# Sideband areas give current and noise

### Bias moves the blocks

We evaluated photon-assisted transport at zero temperature through one channel whose transmission $T$ is independent of energy. An ac voltage of amplitude $V_{\rm ac}$ and frequency $\omega$ splits the incoming electrons into sidebands, drawn as blocks in Fig. 1. The blue area minus the yellow area gives the dc current; their sum gives the shot noise.

Raising the dc bias $V$ lifts all blocks equally, so blue grows and yellow shrinks. The noise therefore rises at a rate set by the blue width minus the yellow width. In the left panel, equal widths cancel in pairs and a single block survives. In the right panel, three survive, all of similar width, so the noise slope has risen slightly more than threefold. The change occurs at the bias where one block has no height (middle panel), which puts a kink in the noise. The current has none, because its slope counts the full width on both sides of the line.

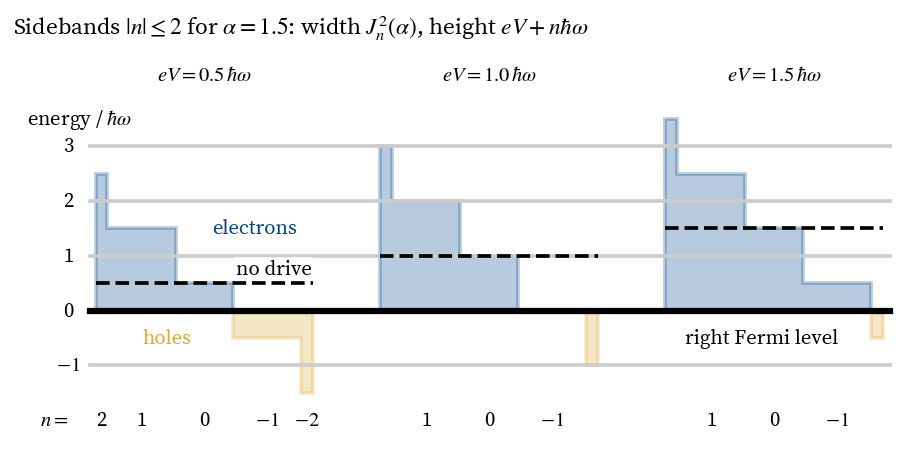

**Figure 1.** Sideband construction for $\alpha=eV_{\rm ac}/\hbar\omega=1.5$ at three dc biases. Block $n$ collects electrons that have exchanged $n$ photons with the drive; its width is the probability $J_n^2(\alpha)$, with $J_n$ a Bessel function, and its height is the energy relative to the right Fermi level. Blue: electrons; yellow: holes. Dashed: level without drive. The order of $n$ is the same in all panels. With the total width of all sidebands set to 1, the current is $eT/h$ times the net area and the noise $(2e^2/h)\,T(1-T)$ times the summed area.

### Drive and cut-off

The drive strength $\alpha$ sets the widths, and hence the strength of each kink. The cut-off $|n|\le2$ keeps 99.2% of the total width, so the current comes out 0.8% low. The noise at $eV=0.5\,\hbar\omega$ loses 2.4%: the omitted blocks are narrow but tall, and their electron and hole areas largely cancel in the current while adding in the noise. The cut-off should therefore be converged on the noise.